Dear colleague,

When trimethylaluminium converts ZnO into Al$_2$O$_3$, zinc leaves, aluminium arrives and the oxygen stays. If the new solid needs less room than the old one and the layer keeps its outline, the difference is left as pores. I shall fix the porosity of a reference layer and then ask how it responds when one condition at a time is changed.

\medskip\noindent\textbf{The volume balance}

I take the conversion to be the reaction
\begin{equation}
3\,\mathrm{ZnO}+2\,\mathrm{Al(CH_3)_3}\longrightarrow \mathrm{Al_2O_3}+3\,\mathrm{Zn(CH_3)_2},
\label{eq:reaction}
\end{equation}
with both methyl compounds gaseous and no carbon left in the solid. The model has four premises. First, the substrate fixes the area $A$ of the layer. Second, matter enters and leaves the layer as gas, and the removal step of the etch cycle has not yet acted. Third, each solid has a fixed volume per formula unit, whatever the stress, so that a change of shape takes place by rearrangement without compression. Fourth, the volumes of coexisting solids add. The porosity $\varphi$ is the fraction of the outer volume that holds no solid, open and closed pores counted alike.

Let the layer start with height $h_0$ and porosity $p$. If $v_{\mathrm Z}$ is the volume per formula unit of ZnO, the layer contains $N=(1-p)Ah_0/v_{\mathrm Z}$ units. Define the volume ratio $Z$ as the volume of solid after the reaction divided by the volume $Nv_{\mathrm Z}$ of solid before it, and write the final height as $h=\lambda h_0$. The final solid volume is both $(1-\varphi)Ah$ and $ZNv_{\mathrm Z}$, so
\begin{equation}
(1-\varphi)\,\lambda=(1-p)\,Z .
\label{eq:balance}
\end{equation}
This is one relation between two unknowns, $\varphi$ and $\lambda$, and a mechanical premise has to supply the other. For a pore-free start, $p=0$, a rigid frame means $\lambda=1$ and gives
\begin{equation}
\varphi=1-Z\qquad (Z\le 1).
\label{eq:rigid}
\end{equation}
For $Z>1$ a rigid frame would require a negative porosity. Since $\varphi\ge0$, Eq.~\eqref{eq:balance} then demands $\lambda\ge Z$. A layer that is free in height and opens no pores therefore has
\begin{equation}
h=Z\,h_0\qquad (Z>1,\ \varphi=0).
\label{eq:swell}
\end{equation}

\medskip\noindent\textbf{The reference layer}

A hexagonal cell has the volume $(\sqrt3/2)a^2c$. It holds two formula units in the wurtzite structure and six in the corundum structure. The compiled lattice constants are $a=3.25$~\AA\ and $c=5.207$~\AA\ for ZnO (room temperature, listed in arXiv:1206.3780), and $a=4.7589$~\AA\ and $c=12.991$~\AA\ for corundum (Lallet 2009, room temperature presumed). They give $v_{\mathrm Z}=23.82$~\AA$^3$ and, per unit of Al$_2$O$_3$, $v_{\mathrm A}=42.47$~\AA$^3$. I use these volumes without thermal expansion and assign the corundum volume to the reference product. That assignment is a premise, like the rigid frame, so the porosities below are those of the model.

By Eq.~\eqref{eq:reaction}, three units of ZnO yield one of Al$_2$O$_3$. A pore-free layer of height $h_0=5$~nm, fully converted in a rigid frame, thus has
\begin{equation}
Z_0=\frac{v_{\mathrm A}}{3v_{\mathrm Z}}=0.594,\qquad \varphi_0=1-Z_0=0.406.
\label{eq:reference}
\end{equation}
I also follow the ratio $\mu$ of the layer's final mass to its initial mass. With atomic masses of 65.38, 26.98, 15.999 and 18.998~amu for Zn, Al, O and F, and with $M_{\mathrm Z}$ and $M_{\mathrm A}$ the formula masses of the two oxides, the reference value is $\mu_0=M_{\mathrm A}/(3M_{\mathrm Z})=0.418$.

\medskip\noindent\textbf{The question}

What are the sign and size of $\Delta\varphi=\varphi-\varphi_0$ if, starting each time from the reference,
\begin{enumerate}
\item[(a)] the conversion goes twice as deep;
\item[(b)] part of the ZnO in the layer stays unconverted;
\item[(c)] the alumina is less dense than corundum;
\item[(d)] the frame settles in height;
\item[(e)] the starting ZnO is already porous;
\item[(f)] water supplies additional oxygen;
\item[(g)] the alumina is afterwards fluorinated?
\end{enumerate}
The logarithmic differential of Eq.~\eqref{eq:balance} is a guide to the signs:
\begin{equation}
d\varphi=(1-\varphi)\left(\frac{d\lambda}{\lambda}+\frac{dp}{1-p}-\frac{dZ}{Z}\right).
\label{eq:response}
\end{equation}
A taller frame or an emptier start raises the porosity, and a bulkier product lowers it. At the reference the prefactor is $Z_0$.

\medskip\noindent\textbf{(a) Twice the depth}

Doubling the depth doubles the amount of product and also the room available to it. Their ratio is unchanged, so I expect the same porosity and twice the pore volume.

Indeed $h_0$ has cancelled from Eq.~\eqref{eq:balance}, and $\Delta\varphi=0$. The pore volume per unit area, $\varphi h$, is a length and grows from 2.03~nm to 4.06~nm. A longer exposure whose effect is to advance a sharp conversion front makes more porous material of the same porosity.

\medskip\noindent\textbf{(b) Incomplete conversion}

Unconverted ZnO still fills the space it filled before, and each converted unit frees the same volume as in the reference. The porosity should fall in proportion to the fraction left unconverted.

Let a fraction $x$ of the ZnO be converted, evenly through the layer. Adding the volumes of the two solids gives $Z=(1-x)+xZ_0$, and Eq.~\eqref{eq:rigid} becomes
\begin{equation}
\varphi=x\,(1-Z_0),\qquad \Delta\varphi=-(1-x)\,\varphi_0 .
\label{eq:partial}
\end{equation}
For $x=0.5$ the porosity is 0.203, so $\Delta\varphi=-0.203$. The masses add in the same way, and $\mu=1-x(1-\mu_0)$. If $x$ varies with depth $z$ and each slice keeps its thickness, Eq.~\eqref{eq:partial} holds slice by slice. The pore volume per area is then $(1-Z_0)\int x\,dz$. It is fixed by the amount of zinc removed, whatever the shape of the profile.

\medskip\noindent\textbf{(c) A less dense product}

The reaction fixes the number of alumina units. If each takes more room, less of the frame stays empty, so a looser solid makes a less porous layer. Because volume varies as the inverse of density, the effect should exceed its linear estimate.

Let the solid between the pores have $r$ times the density of corundum. Its volume per unit is $v_{\mathrm A}/r$, so $Z=Z_0/r$ and
\begin{equation}
\varphi=1-\frac{Z_0}{r},\qquad \Delta\varphi=-Z_0\,\frac{1-r}{r}\qquad (r\ge Z_0).
\label{eq:density}
\end{equation}
An assumed $r=0.8$ gives $\varphi=0.257$ and $\Delta\varphi=-0.149$. The linear estimate from Eq.~\eqref{eq:response} is $-Z_0(1-r)=-0.119$, and the full change is larger in magnitude by the factor $1/r$. The pores vanish at $r=Z_0$, where the solid has a density of 2.37~g/cm$^3$. Below that density the conversion expands the solid, and Eq.~\eqref{eq:swell} takes over for a layer free in height.

\medskip\noindent\textbf{(d) A frame that settles}

Now the amount and the density of the product are those of the reference, but the top surface sinks. The lost outer volume has to come out of the pores, so the porosity falls.

With $p=0$ and $Z=Z_0$, Eq.~\eqref{eq:balance} gives
\begin{equation}
\varphi=1-\frac{Z_0}{\lambda},\qquad \Delta\varphi=-Z_0\,\frac{1-\lambda}{\lambda}\qquad (Z_0\le\lambda\le1).
\label{eq:settle}
\end{equation}
An assumed $\lambda=0.9$ lowers the surface by 0.50~nm and leaves $\varphi=0.340$, so $\Delta\varphi=-0.066$. Multiplying the first relation by $h$ shows how the freed volume is shared:
\begin{equation}
(h_0-h)+\varphi h=(1-Z_0)\,h_0 .
\label{eq:share}
\end{equation}
The recession of the surface and the pore volume per area add up to 2.03~nm for any degree of settling. The rigid frame puts all of this into pores. Complete collapse, $\lambda=Z_0$, puts all of it into recession and leaves a pore-free layer 2.97~nm high.

\medskip\noindent\textbf{(e) A porous starting film}

The old pores survive in a rigid frame and the conversion adds new ones, so the final porosity rises. It should rise by less than $p$, because the space taken by the old pores would have been partly emptied by conversion even if it had held ZnO.

With $\lambda=1$ and $Z=Z_0$, Eq.~\eqref{eq:balance} gives
\begin{equation}
\varphi=p+(1-p)(1-Z_0),\qquad \Delta\varphi=Z_0\,p .
\label{eq:porous}
\end{equation}
The first term of $\varphi$ is the inherited porosity and the second is the porosity made by the reaction. An assumed $p=0.1$ gives $\varphi=0.465$ and $\Delta\varphi=+0.059$, which is less than $p$ because $Z_0<1$. The initial and final masses both carry the factor $1-p$, so $\mu$ stays at $\mu_0$.

\medskip\noindent\textbf{(f) Additional oxygen}

So far the oxygen of the ZnO has set the amount of alumina. Suppose that water also enters from the gas and reacts inside the layer according to
\begin{equation}
3\,\mathrm{H_2O}+2\,\mathrm{Al(CH_3)_3}\longrightarrow\mathrm{Al_2O_3}+6\,\mathrm{CH_4}.
\label{eq:water}
\end{equation}
This adds solid without removing any, so the porosity falls and the final mass rises.

Let $w$ water molecules react per unit of ZnO, with all the extra oxide forming in the pores at the volume $v_{\mathrm A}$. The layer then holds $N(1+w)/3$ units of alumina. Hence $Z=Z_0(1+w)$, $\mu=\mu_0(1+w)$ and
\begin{equation}
\varphi=1-Z_0(1+w),\qquad \Delta\varphi=-Z_0\,w .
\label{eq:extra}
\end{equation}
An assumed $w=0.2$ gives $\varphi=0.287$ and $\Delta\varphi=-0.119$. Equation~\eqref{eq:extra} holds until the pores are full, at $w=1/Z_0-1=0.682$.

\medskip\noindent\textbf{(g) Fluorination}

Let hydrogen fluoride reach the whole converted layer and react according to
\begin{equation}
\mathrm{Al_2O_3}+6\,\mathrm{HF}\longrightarrow2\,\mathrm{AlF_3}+3\,\mathrm{H_2O},
\label{eq:fluor}
\end{equation}
with the water leaving as gas. For the model fluoride I take an assumed volume $v_{\mathrm F}=45$~\AA$^3$ per formula unit. I also take it to fill the pores first, after which the layer yields upward without opening new ones. Since $2v_{\mathrm F}>v_{\mathrm A}$, the solid grows and the porosity falls. Whether the surface rises depends on the comparison of $2v_{\mathrm F}$ with $3v_{\mathrm Z}$, because the ZnO set the size of the frame.

If a fraction $f$ of the alumina is fluorinated, the volume ratio referred to the original ZnO is
\begin{equation}
Z=(1-f)\,Z_0+f\,Z_{\mathrm F},\qquad Z_{\mathrm F}=\frac{2v_{\mathrm F}}{3v_{\mathrm Z}}=1.260.
\label{eq:zf}
\end{equation}
As $Z_{\mathrm F}>1$, the layer passes from Eq.~\eqref{eq:rigid} to Eq.~\eqref{eq:swell} at
\begin{equation}
f^{*}=\frac{1-Z_0}{Z_{\mathrm F}-Z_0}=0.610.
\label{eq:fstar}
\end{equation}
Below $f^{*}$ the height is constant and $\Delta\varphi=-f(Z_{\mathrm F}-Z_0)$. Above it the porosity is zero and the height grows linearly with $f$. Complete fluorination gives $h=Z_{\mathrm F}h_0=6.30$~nm and $\mu=2M_{\mathrm F}/(3M_{\mathrm Z})$, where $M_{\mathrm F}$ is the formula mass of AlF$_3$. The fluorination multiplies the solid volume by $Z_{\mathrm F}/Z_0=2.12$, yet the height grows by the smaller factor $Z_{\mathrm F}$, because the pores take up the first part of the expansion.

The fluorinated fraction $f$ runs in the figure from the reference layer to the pure fluoride, with the porosity and the relative gain in height drawn for $Z_0=0.594$ and the assumed $v_{\mathrm F}=45$~\AA$^3$. The porosity falls linearly from 0.406 to zero at $f^{*}=0.610$ while the surface stays where it was. Only then does the layer rise, by the fraction 0.260 of $h_0$ at $f=1$, so in this model a measurement of height alone would miss any fluorination below $f^{*}$.

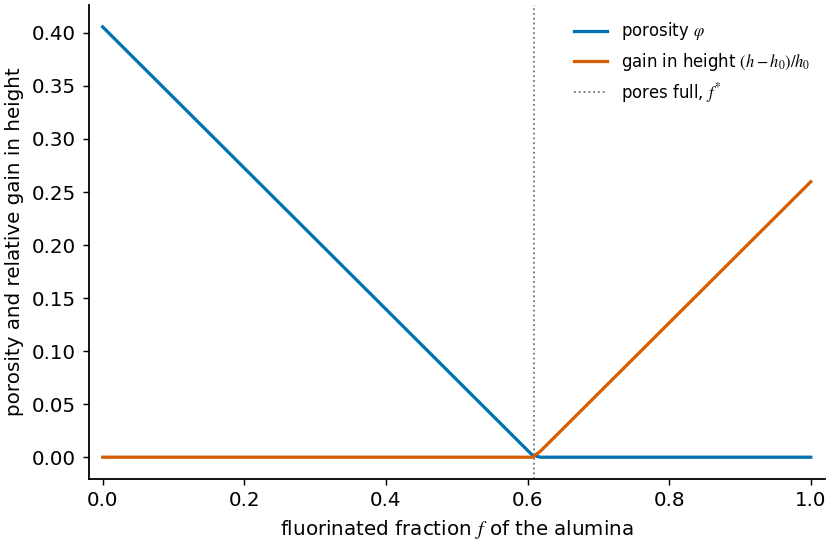

\medskip\noindent\textbf{What mass and height can distinguish}

The table collects the responses, with case (g) taken at $f=1$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $\varphi$ & $\Delta\varphi$ & $\lambda$ & $\mu$\\
\hline
reference & 0.406 & 0 & 1 & 0.418\\
(a) twice the depth & 0.406 & 0 & 1 & 0.418\\
(b) incomplete conversion & 0.203 & $-0.203$ & 1 & 0.709\\
(c) less dense product & 0.257 & $-0.149$ & 1 & 0.418\\
(d) settling frame & 0.340 & $-0.066$ & 0.9 & 0.418\\
(e) porous start & 0.465 & $+0.059$ & 1 & 0.418\\
(f) additional oxygen & 0.287 & $-0.119$ & 1 & 0.501\\
(g) fluorination & 0 & $-0.406$ & 1.260 & 0.688\\
\hline
\end{tabular}
\end{center}

Settling shows in the height, incomplete conversion and additional oxygen show in the mass ratio, and complete fluorination shows in both. A porous start shows in the initial mass per volume. The less dense product changes none of these quantities.

To see what follows from that, write the densities of the bulk solids as $\rho_{\mathrm Z}=M_{\mathrm Z}/v_{\mathrm Z}=5.67$~g/cm$^3$ and $\rho_{\mathrm A}=M_{\mathrm A}/v_{\mathrm A}=3.99$~g/cm$^3$. For a layer whose solid is all alumina, the final mass divided by the outer volume is
\begin{equation}
\bar\rho=\frac{\mu\,(1-p)\,\rho_{\mathrm Z}}{\lambda}=(1-\varphi)\,r\,\rho_{\mathrm A}.
\label{eq:mean}
\end{equation}
Mass and height thus determine the product $(1-\varphi)r$ and leave its two factors undetermined. The reference layer and layer (c) both have $\bar\rho=2.37$~g/cm$^3$. If you evaluated layer (c) with the density of corundum, you would report a porosity of 0.406 where it is 0.257. To obtain $\varphi$ from your mass and height, you need an independent value of the density of the solid between the pores.

With best regards,

your colleague in theory